\section*{Whitten's error formula and the choice of fitting metric}

\subsection*{Conventions}

Formulas are in atomic units. All functions are real, bounded and decay at least exponentially. The Coulomb bracket
\begin{equation}
(f|g)=\iint \frac{f(\mathbf r_1)\,g(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2
\end{equation}
is an inner product, because its Fourier kernel $4\pi/k^2$ is positive. The orbital products $\rho_A=\phi_a\phi_b$ and $\rho_B=\phi_c\phi_d$ are fitted with one fixed set of linearly independent auxiliary functions $\chi_P$:
\begin{equation}
\tilde\rho_A=\sum_P x_{AP}\,\chi_P,\qquad D_A=\rho_A-\tilde\rho_A .
\end{equation}
Put $V_{PQ}=(\chi_P|\chi_Q)$ and $v_{AP}=(\chi_P|\rho_A)$. The fitted value of $(ab|cd)$ is $(\tilde\rho_A|\tilde\rho_B)=x_A^TVx_B$.

\subsection*{Where the assumption enters}

For any coefficients, bilinearity gives the error
\begin{equation}
E_{AB}=(\rho_A|\rho_B)-(\tilde\rho_A|\tilde\rho_B)
=(D_A|D_B)+(\tilde\rho_A|D_B)+(D_A|\tilde\rho_B).
\label{eq:split}
\end{equation}
The assumption is that \emph{the fit uses the same kernel as the integral}: $x_A$ minimises $(D_A|D_A)$. Then $Vx_A=v_A$, that is, $(\chi_P|D_A)=0$ for every $P$. Both cross terms in \eqref{eq:split} vanish, and the Cauchy--Schwarz inequality completes Whitten's result:
\begin{equation}
E_{AB}=(D_A|D_B),\qquad |E_{AB}|\le\sqrt{(D_A|D_A)(D_B|D_B)},
\label{eq:whitten}
\end{equation}
\begin{equation}
(D_A|D_A)=(ab|ab)-v_A^TV^{-1}v_A\ge0 .
\label{eq:norm}
\end{equation}

\subsection*{Dropping the assumption}

Fit with the attenuated kernel $\operatorname{erfc}(\omega r_{12})/r_{12}$, but keep $V$ in the fitted integral. The Fourier kernel $(4\pi/k^2)(1-e^{-k^2/4\omega^2})$ is positive, so the fit has a unique minimum. It solves $Wx'_A=w_A$, where $W$ and $w_A$ are $V$ and $v_A$ evaluated with the attenuated kernel. Primes mark this fit; unprimed quantities belong to the Coulomb fit.

With $x'_A=x_A+\delta_A$ and $Vx_A=v_A$,
\begin{equation}
E'_{AB}=E_{AB}-v_A^T\delta_B-\delta_A^Tv_B-\delta_A^TV\delta_B .
\label{eq:shift}
\end{equation}
To find $\delta_A$, integrate $1-t^2\le e^{-t^2}\le1$ from $0$ to $\omega r$:
\begin{equation}
\frac{\operatorname{erfc}(\omega r)}{r}=\frac1r-s+h(r),\qquad
s=\frac{2\omega}{\sqrt\pi},\qquad 0\le h\le\frac{s\omega^2r^2}{3}.
\end{equation}
The constant $-s$ couples total charges. Define
\begin{equation}
n_P=\int\chi_P\,d^3r,\quad N_A=\int\rho_A\,d^3r,\quad
\tilde N_A=n^Tx_A,\quad q_A=N_A-\tilde N_A ,
\end{equation}
so that $q_A$ is the charge missed by the Coulomb fit. Then $W=V-s\,nn^T+O(\omega^3)$ and $w_A=v_A-sN_An+O(\omega^3)$. Subtracting the two sets of normal equations leaves
\begin{equation}
V\delta_A=-s\,(q_A-n^T\delta_A)\,n+O(\omega^3).
\end{equation}
Multiply by $n^TV^{-1}$, solve for $n^T\delta_A$ and substitute back. With $\nu=n^TV^{-1}n$ and $s\nu<1$,
\begin{equation}
\delta_A=-\sigma q_AV^{-1}n+O(\omega^3),\qquad \sigma=\frac{s}{1-s\nu}.
\end{equation}
Since $v_A^TV^{-1}n=\tilde N_A$, equation \eqref{eq:shift} becomes
\begin{equation}
E'_{AB}-E_{AB}=\sigma(\tilde N_Aq_B+q_A\tilde N_B)-\sigma^2\nu\,q_Aq_B+O(\omega^3).
\label{eq:second}
\end{equation}
The first correction as $\omega\to0$ is therefore
\begin{equation}
\boxed{E'_{AB}=(D_A|D_B)+\frac{2\omega}{\sqrt\pi}\,(\tilde N_Aq_B+q_A\tilde N_B)+O(\omega^2).}
\label{eq:first}
\end{equation}
Whitten's term is bilinear in the residuals. For charged products the correction contains terms linear in them. It vanishes if both Coulomb fits conserve charge.

\subsection*{Size for d--d products on a copper atom}

Model the copper 3d shell by five normalised real orbitals proportional to $r^2e^{-\alpha r^2}Y_{2m}$, with an assumed exponent $\alpha=2.0\,a_0^{-2}$. All numbers below belong to this model. With $p=2\alpha$, each product has the radial factor $r^4e^{-pr^2}$ and angular parts $L=0,2,4$. Orthonormality makes the $L=0$ part $\delta_{ab}\,\rho$, with $\delta_{ab}$ the Kronecker symbol and
\begin{equation}
\rho=\frac{4p^2}{15}\Big(\frac p\pi\Big)^{3/2}r^4e^{-pr^2},\qquad
\hat\rho(k)=e^{-y}\Big(1-\frac{4y}{3}+\frac{4y^2}{15}\Big),\quad y=\frac{k^2}{4p}.
\end{equation}
Here $\hat\rho$ is the Fourier transform, and $\hat\rho(0)=1$.

The assumed auxiliary set contains the full shells $r^4e^{-pr^2}Y_{LM}$ for $L=2,4$, and three unit-charge Gaussians $(\beta_P/\pi)^{3/2}e^{-\beta_Pr^2}$ with $\beta_P=2.0$, $4.0$ and $8.0\,a_0^{-2}$. Both kernels are rotationally invariant, so different $L$ decouple, and both fits reproduce the $L=2,4$ parts without residual. Hence $D_{ab}=\delta_{ab}D$, where $D$ is the residual of $\rho$. All integrals $(aa|cc)$ share the error $E=(D|D)$, which attains the bound \eqref{eq:whitten}; the others have none.

For spherical functions $(f|g)=(2/\pi)\int_0^\infty\hat f\hat g\,dk$. Gaussian moments give
\begin{equation}
V_{PQ}=G(\beta_P^{-1}+\beta_Q^{-1}),\quad
v_P=H(p^{-1}+\beta_P^{-1}),\quad
(\rho|\rho)=\frac{151}{240}\,G(2/p),
\end{equation}
\begin{equation}
G(u)=\frac{2}{\sqrt{\pi u}},\qquad
H(u)=G(u)\Big(1-\frac{2}{3pu}+\frac{1}{5p^2u^2}\Big).
\end{equation}
For $W$ and $w$, subtract from each element the same function at $u+\omega^{-2}$.

The Coulomb fit gives $(\rho|\rho)=27.3$ eV and, from \eqref{eq:norm}, $E=39.2$ meV. Its charge is $\tilde N=1.0198$, so $q=-0.0198$; also $\nu=1.26\,a_0$. The table lists $E'-E$ in meV from the two expansions and from solving $Wx'=w$ directly. The last column uses the direct solution.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\omega a_0$ & $s\nu$ & Eq.~\eqref{eq:first} & Eq.~\eqref{eq:second} & direct & $E'/E$\\
\hline
$0.01$ & $0.014$ & $-12.4$ & $-12.6$ & $-12.6$ & $0.68$\\
$0.05$ & $0.071$ & $-62.0$ & $-66.8$ & $-66.4$ & $-0.70$\\
$0.1$ & $0.143$ & $-124.0$ & $-144.8$ & $-141.4$ & $-2.61$\\
\hline
\end{tabular}
\end{center}

Because $q<0$, the first correction opposes $E$. It equals the Whitten bound in magnitude at
\begin{equation}
\omega_*=\frac{\sqrt\pi\,E}{4\tilde N|q|}=0.0316\,a_0^{-1}.
\end{equation}
In the second row the fitted self-repulsion already exceeds the true one, which \eqref{eq:norm} forbids for the Coulomb fit. In the third row $|E'|$ exceeds the bound.

The plot below shows the error $E'$ of the integrals $(aa|cc)$ against $\omega$, from the direct solution and from the expansions \eqref{eq:first} and \eqref{eq:second}, with $\alpha=2.0\,a_0^{-2}$ and the auxiliary set held fixed. The error starts from the Coulomb value $E=39.2$ meV, changes sign close to $\omega_*$ and then leaves the range $\pm E$ allowed by the Whitten bound. The straight line of \eqref{eq:first} gives the initial slope but underestimates the fall at larger $\omega$, while \eqref{eq:second}, the expansion in $\sigma$, stays close to the direct solution throughout.

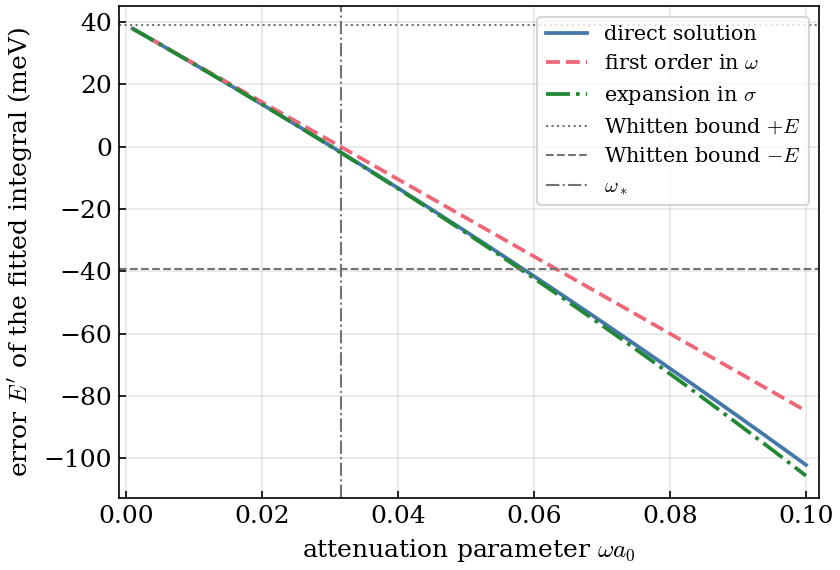

\subsection*{Removing the correction}

Add the two cross terms of \eqref{eq:split} to the fitted integral. The new estimate is $v_A^Tx'_B+v_B^Tx'_A-(x'_A)^TVx'_B$, and its error is
\begin{equation}
(D'_A|D'_B)=E_{AB}+\delta_A^TV\delta_B=E_{AB}+s^2\nu\,q_Aq_B+O(\omega^3).
\end{equation}
The term linear in $\omega$ is gone, and the Cauchy--Schwarz bound holds with the primed residuals. At $\omega=0.1\,a_0^{-1}$ the direct solution now shifts the model's error by $0.22$ meV instead of $-141.4$ meV.